Envariance and the Born rule

1. Premises

A system S and an environment E are described by finite-dimensional complex Hilbert spaces, and the pair by their tensor product. A pure state of the pair is a unit vector |Ψ⟩, and vectors that differ by an overall phase describe the same state. The inner product defines lengths, orthogonality and unitarity, and is given no probabilistic meaning at the outset. An operator U_S on S stands for U_S ⊗ 1 when it acts on the pair, and likewise for an operator on E. A measurement of a subsystem in an orthonormal basis yields one outcome, labelled by one of the basis vectors. The probability of that outcome will be derived from the following premises.

P1 (Operations). Any group of subsystems may be treated as a single system, and any unitary operator may be applied to it. An auxiliary system, or ancilla, of any finite dimension may be appended in a pure state.

P2 (Probabilities). The outcomes of a measurement have non-negative probabilities that add up to 1 and are determined by the total state and the measured basis. Measuring two subsystems, each in its own basis, is a measurement of their union in the product basis. The probabilities for either subsystem are the marginals of this joint distribution, whichever basis is used for the other.

P3 (Locality). The probabilities for a subsystem are unchanged when a unitary operator acts on the other subsystems, and when an ancilla is appended.

P4 (Absent terms). If the total state is expanded in the basis in which the total system is measured, an outcome whose coefficient is zero has probability zero.

P5 (Continuity). For a fixed measured basis, each probability is a continuous function of the state vector, distances being measured by the norm.

A sixth premise, which describes how a general projective measurement is recorded, enters in Section 8.

2. Schmidt form and perfect correlation

The coefficients of |Ψ⟩ in a product basis form a matrix. The singular value decomposition of this matrix brings the state to the Schmidt form

|Ψ⟩ = Σ_k c_k |s_k⟩|e_k⟩,   k = 1, …, N,   (1)

where the |s_k⟩ are orthonormal vectors of S, the |e_k⟩ are orthonormal vectors of E, and no c_k vanishes. We allow complex coefficients, c_k = |c_k| exp(iφ_k), so that the vectors can be held fixed while the state is varied. The numbers w_k = |c_k|² will be called weights. They add up to 1 because |Ψ⟩ has unit length.

Complete the |s_k⟩ and the |e_k⟩ to orthonormal bases of their spaces. Write p_S(k|Ψ) for the probability of the outcome |s_k⟩, p_E(l|Ψ) for that of |e_l⟩, and p(k, l|Ψ) for their joint probability. The product vector |s_k⟩|e_l⟩ is absent from (1) unless k = l ≤ N, so by P4 every other joint outcome has probability zero. Each marginal in P2 then contains at most one non-zero term:

p_S(k|Ψ) = p(k, k|Ψ) = p_E(k|Ψ) for k ≤ N,   (2)

and both marginals vanish for k > N. The argument makes no use of the way the vectors are numbered. Whenever a state pairs basis vectors of two subsystems one to one, the two partners in each pair have the same probability, and unpaired basis vectors have probability zero.

3. Envariance and the Schmidt phases

The state |Ψ⟩ is called envariant under a unitary operator U_S on the system if there is a unitary operator U_E on the environment such that

U_E U_S |Ψ⟩ = |Ψ⟩.   (3)

The word abbreviates "environment-assisted invariance": what U_S does to the state can be undone by acting on E alone. An overall phase on the right of (3) could be absorbed into U_E, so none is written.

An envariant operation leaves the probabilities of the system unchanged. By P3 the operator U_E does not affect them, and by (3) it restores the original state, which by P2 determines them. Hence

p_S(k|U_S Ψ) = p_S(k|U_E U_S Ψ) = p_S(k|Ψ).   (4)

As a first case, choose arbitrary real numbers θ_k and define

U_S |s_k⟩ = exp(iθ_k)|s_k⟩,   U_E |e_k⟩ = exp(−iθ_k)|e_k⟩   (5)

for k ≤ N, with both operators acting as the identity on the remaining basis vectors. The operator U_S multiplies c_k by exp(iθ_k), and U_E multiplies it by exp(−iθ_k), so (3) holds. Since a suitable choice of the θ_k turns the phases φ_k into any other set of phases, (4) shows that for fixed Schmidt vectors the probabilities p_S(k|Ψ) do not depend on the phases of the coefficients.

4. Swaps

Choose two labels a and b in (1). The swap Q_S exchanges |s_a⟩ and |s_b⟩ and leaves the other basis vectors of S fixed. It permutes an orthonormal basis and is therefore unitary. Its effect is

Q_S |Ψ⟩ = c_a |s_b⟩|e_a⟩ + c_b |s_a⟩|e_b⟩ + Σ′ c_k |s_k⟩|e_k⟩,   (6)

where the prime excludes k = a and k = b. Define a counter-swap Q_E on the environment by

Q_E |e_a⟩ = exp[i(φ_b − φ_a)] |e_b⟩,
Q_E |e_b⟩ = exp[i(φ_a − φ_b)] |e_a⟩,   (7)

with the other basis vectors fixed. It maps an orthonormal basis to an orthonormal basis, so it too is unitary. Applying it to (6) gives

Q_E Q_S |Ψ⟩ = |c_a| exp(iφ_b)|s_b⟩|e_b⟩ + |c_b| exp(iφ_a)|s_a⟩|e_a⟩ + Σ′ c_k |s_k⟩|e_k⟩.   (8)

The original pairing and the original phases have been restored, while the two moduli have changed places. If |c_a| = |c_b|, the right side of (8) is |Ψ⟩, and the state is envariant under the swap.

If the moduli differ, no unitary operator on the environment can restore the state. For any unitary V on E, equations (1) and (6) give

⟨Ψ|V Q_S|Ψ⟩ = c_b* c_a ⟨e_b|V|e_a⟩ + c_a* c_b ⟨e_a|V|e_b⟩ + Σ′ |c_k|² ⟨e_k|V|e_k⟩.

By the Cauchy–Schwarz inequality each matrix element of V has modulus at most 1. The triangle inequality, together with Σ′|c_k|² = 1 − |c_a|² − |c_b|², then yields

|⟨Ψ|V Q_S|Ψ⟩| ≤ 2|c_a||c_b| + 1 − |c_a|² − |c_b|² = 1 − (|c_a| − |c_b|)².   (9)

Equation (8) shows that V = Q_E attains this bound. Envariance requires the overlap to equal 1, so a swap of two Schmidt terms is envariant if and only if their coefficients have equal moduli.

5. Equal moduli have equal probabilities

Let |c_a| = |c_b|, and follow the probability of the outcome a through the swap and the counter-swap. The measured bases stay fixed throughout.

In the original state, |s_a⟩ is paired with |e_a⟩, so (2) gives

p_S(a|Ψ) = p_E(a|Ψ).

The swap acts on S alone. By P3, applied this time to the environment,

p_E(a|Ψ) = p_E(a|Q_S Ψ).

In the swapped state (6), the partner of |e_a⟩ is |s_b⟩. The pairing rule of Section 2 gives

p_E(a|Q_S Ψ) = p_S(b|Q_S Ψ).

Finally, the swap is envariant because the moduli are equal, so (4) gives

p_S(b|Q_S Ψ) = p_S(b|Ψ).

Joining the four equalities, we obtain

p_S(a|Ψ) = p_S(b|Ψ) whenever |c_a| = |c_b|.   (10)

Now suppose that a Schmidt state has M terms, all of the same modulus, which normalisation fixes at 1/√M. By (10) the M outcomes that appear in it are equally probable, and by Section 2 the other outcomes have probability zero. Since the probabilities add up to 1,

p_S(k|Ψ) = 1/M for each of the M terms.   (11)

6. Rational weights: fine-graining

Suppose next that all the weights in (1) are rational. With a common denominator M they can be written

w_k = m_k/M,   Σ_k m_k = M,   (12)

where the m_k are positive integers. We shall convert |Ψ⟩ into a Schmidt state with M terms of equal modulus, using operations that do not act on S. By P3 these leave p_S unchanged.

Step 1: provide enough dimensions. If E has fewer than M dimensions, append an ancilla and count it as part of E. Each |e_k⟩ is replaced by its product with the state of the ancilla. These products are orthonormal, so the form (1) is preserved. The environment now contains M orthonormal vectors |f_j⟩, with j = 0, …, M − 1.

Step 2: split the terms. Divide the M labels j into disjoint blocks J_1, …, J_N, with m_k labels in the block J_k, and let k(j) denote the block that contains j. Define

|g_k⟩ = (1/√m_k) Σ_(j ∈ J_k) |f_j⟩.   (13)

Each |g_k⟩ has unit length, being a sum of m_k orthogonal vectors of squared length 1/m_k. Different |g_k⟩ are orthogonal because their blocks are disjoint. The vectors |e_k⟩ and the vectors exp(−iφ_k)|g_k⟩ are thus two orthonormal sets of the same size. Completing both to bases defines a unitary operator W on E with

W |e_k⟩ = exp(−iφ_k)|g_k⟩.

Insert c_k = √(m_k/M) exp(iφ_k) into (1) and apply W. The phases cancel, and so do the factors √m_k:

W |Ψ⟩ = Σ_k √(m_k/M) |s_k⟩|g_k⟩ = (1/√M) Σ_j |s_k(j)⟩|f_j⟩.   (14)

Here |s_k(j)⟩ is the system vector of the block that contains j. The M terms of (14) have equal coefficients, but terms in the same block share a system vector. A further step is needed to make the first factors orthogonal, as (11) requires.

Step 3: label the terms. Append an M-level ancilla C, the counter, with orthonormal basis |j⟩_C and initial state |0⟩_C. Let D be the cyclic shift, D|j⟩_C = |j + 1 mod M⟩_C, and let P be the projector onto the span of the |f_j⟩. On C and E together define

K = Σ_j D^j ⊗ |f_j⟩⟨f_j| + 1 ⊗ (1 − P).   (15)

The projectors on E in this sum are mutually orthogonal and add up to the identity, and each is multiplied by a unitary operator on C. The cross terms in K†K therefore vanish, and K†K = 1. Since K|0⟩_C|f_j⟩ = |j⟩_C|f_j⟩, the state (14) becomes

|Φ⟩ = (1/√M) Σ_j |s_k(j)⟩|j⟩_C|f_j⟩.   (16)

None of the three steps acts on S, so

p_S(k|Ψ) = p_S(k|Φ).   (17)

Step 4: count. By P1 we may regard S and C as one system SC. The vectors |r_j⟩ = |s_k(j)⟩|j⟩_C are orthonormal because the counter states are. Hence

|Φ⟩ = (1/√M) Σ_j |r_j⟩|f_j⟩

is a Schmidt state of SC and E with M terms of equal modulus. Any swap of two of the |r_j⟩ can be undone on E, and (11) applies. In a measurement of SC in the product basis |s_k⟩|j⟩_C, the outcome (k, j) has probability 1/M if j belongs to J_k and probability zero otherwise. By P2 the probability of k is the sum of these over j, and m_k terms contribute. With (17),

p_S(k|Ψ) = m_k/M = |c_k|².   (18)

The result depends neither on the choice of blocks nor on the choice of common denominator. The exponent 2 comes from (13): a unitary operator preserves length, and by the theorem of Pythagoras a vector of length |c_k| splits into m_k orthogonal parts of equal length |c_k|/√m_k. These lengths are the same in all blocks when m_k is proportional to |c_k|².

7. Arbitrary weights

Now let the weights be any positive numbers with sum 1. For an integer M large enough that M w_k ≥ 1 for all k, set

m_k = ⌊M w_k⌋ for k < N,   m_N = M − Σ_(k<N) m_k,

where ⌊x⌋ is the largest integer not exceeding x. Rounding down the first N − 1 numbers gives m_N ≥ M w_N, so all the m_k are positive integers, and their sum is M. For k < N the fraction m_k/M falls short of w_k by less than 1/M. The last fraction exceeds w_N by the sum of these shortfalls. Therefore

Σ_k |m_k/M − w_k| ≤ 2(N − 1)/M.   (19)

Define a unit vector with the same Schmidt vectors and phases as |Ψ⟩ but with rational weights:

|Ψ_M⟩ = Σ_k √(m_k/M) exp(iφ_k) |s_k⟩|e_k⟩.

For non-negative x and y we have (√x − √y)² ≤ |√x − √y|(√x + √y) = |x − y|. Applying this to each term and using (19),

‖Ψ_M − Ψ‖² = Σ_k (√(m_k/M) − √w_k)² ≤ 2(N − 1)/M.   (20)

Thus |Ψ_M⟩ tends to |Ψ⟩ as M → ∞. All these vectors lie in the original space of S and E, so P5 applies to the sequence. Equation (18) gives p_S(k|Ψ_M) = m_k/M, and (19) shows that m_k/M tends to w_k. Hence

p_S(k|Ψ) = lim p_S(k|Ψ_M) = |c_k|².   (21)

This is the Born rule for a measurement in a Schmidt basis. It holds for every pure state of a finite-dimensional pair under premises P1 to P5.

8. General projective measurements

A projective measurement on S is specified by orthogonal projectors Π_α, with α = 0, …, n − 1, that are mutually orthogonal and add up to the identity. They may have any rank and need bear no relation to the Schmidt basis. Introduce an n-level pointer R with basis |α⟩_R and cyclic shift Y, and define the recording operator

T = Σ_α Π_α ⊗ Y^α.

It is unitary by the argument given for (15).

P6 (Recording). The probability of the outcome α of the projective measurement is the probability of finding the pointer in |α⟩_R after it has been prepared in |0⟩_R and T has acted.

The recorded state is

T |Ψ⟩|0⟩_R = Σ_α (Π_α|Ψ⟩) |α⟩_R.   (22)

The vectors Π_α|Ψ⟩ are mutually orthogonal, since the product of two different projectors is zero. After the vanishing ones are dropped and the others normalised, (22) is a Schmidt state with coefficients ‖Π_α Ψ‖, in which R plays the part of the system and S and E together that of the environment. Equation (21) applies to the terms that remain, and Section 2 gives probability zero to those dropped. In both cases

p(α) = ‖Π_α Ψ‖² = ⟨Ψ|Π_α|Ψ⟩ = Tr(ρ_S Π_α),   (23)

where ρ_S = Σ_k |c_k|² |s_k⟩⟨s_k|. The last equality follows on inserting (1) and using the orthonormality of the |e_k⟩. For an unentangled system in the state |ψ⟩ and a projector |χ⟩⟨χ| of rank one, (23) reduces to p = |⟨χ|ψ⟩|². Equation (23) holds in finite dimensions, for a pure total state, under premises P1 to P6.

9. Illustration: two photons entangled in orbital angular momentum

Take a model pair of photons, with photon A as the system and photon B as the environment. The ket |ℓ⟩ denotes a mode with orbital angular momentum ℓħ about the propagation axis, and all other degrees of freedom are assumed to factor out of the state. Photon A has the three modes ℓ = −1, 0, +1. Photon B is a four-level environment with the modes ℓ = −1, 0, +1, +2, which in this order serve as |f_0⟩, …, |f_3⟩. Writing photon A first, assume the state of zero total orbital angular momentum

|Ψ⟩ = c₋ |−1⟩|+1⟩ + c₀ |0⟩|0⟩ + c₊ |+1⟩|−1⟩.

The assumed weights are w₋ = 0.25, w₀ = 0.5 and w₊ = 0.25, and the assumed phases are φ₋ = 0.4 rad, φ₀ = 0 and φ₊ = 1.1 rad. The moduli are then |c₋| = |c₊| = 0.500 and |c₀| = 0.707.

Swapping the modes −1 and +1 of photon A lowers the overlap with the original state to 0.500. The counter-swap (7) acts on photon B as

|+1⟩ → exp(iδ)|−1⟩,   |−1⟩ → exp(−iδ)|+1⟩,

with δ = φ₊ − φ₋ = 0.70 rad, and brings the overlap back to 1.000. By (10), the outcomes ℓ = −1 and ℓ = +1 of photon A are equally probable. For a swap of the modes 0 and +1, by contrast, (9) limits the overlap to 0.957 whatever unitary operator is applied to photon B. These two outcomes have to be compared by fine-graining.

The weights have the common denominator M = 4, with m₋ = 1, m₀ = 2 and m₊ = 1, so the four levels of photon B suffice. Choose W to act on photon B as

|−1⟩ → exp(−iφ₊)|−1⟩,   |0⟩ → (|0⟩ + |+2⟩)/√2,
|+1⟩ → exp(−iφ₋)|+1⟩,   |+2⟩ → (|+2⟩ − |0⟩)/√2.

Append a four-level counter and apply K. With the factors in the order photon A, counter, photon B, the state (16) is

|Φ⟩ = (1/2) ( |+1⟩|0⟩_C|−1⟩ + |0⟩|1⟩_C|0⟩ + |−1⟩|2⟩_C|+1⟩ + |0⟩|3⟩_C|+2⟩ ).

Swapping |+1⟩|0⟩_C with |0⟩|1⟩_C, and then exchanging the modes −1 and 0 of photon B, now gives an overlap of 1.000 with |Φ⟩. Each of the four terms has probability 1/4. Two of them contain the mode ℓ = 0 of photon A, and one each the modes −1 and +1, so the probabilities in the model are

p(−1) = 0.250,   p(0) = 0.500,   p(+1) = 0.250,

equal to the three weights.

The same state singles out the exponent. Suppose that each term of a Schmidt state were given a probability proportional to the power β > 0 of its modulus. The outcome ℓ = 0 would have probability 2^(β/2)/(2 + 2^(β/2)) in |Ψ⟩ and probability 1/2 in |Φ⟩. For β = 1 it would change from 0.414 to 0.500 through operations that never touch photon A, in violation of P3. The two values agree when 2^(β/2) = 2, that is, for β = 2.

The probability that such a rule would give each outcome of photon A is plotted against β, for the weights w₀ = 0.5 and w₋ = w₊ = 0.25. In the fine-grained state |Φ⟩ the four terms have equal moduli and the probabilities stay at 1/2 and 1/4, whereas in |Ψ⟩ the outcome ℓ = 0 gains at the expense of ℓ = ±1 as β grows. P3 requires the two curves for each outcome to agree, and they cross only at β = 2.

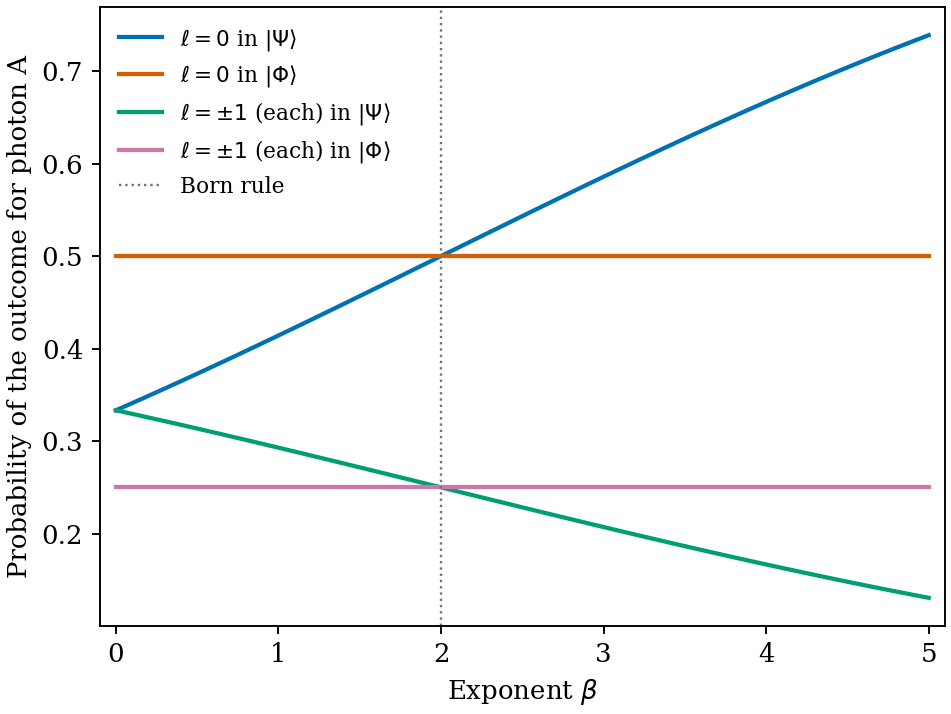

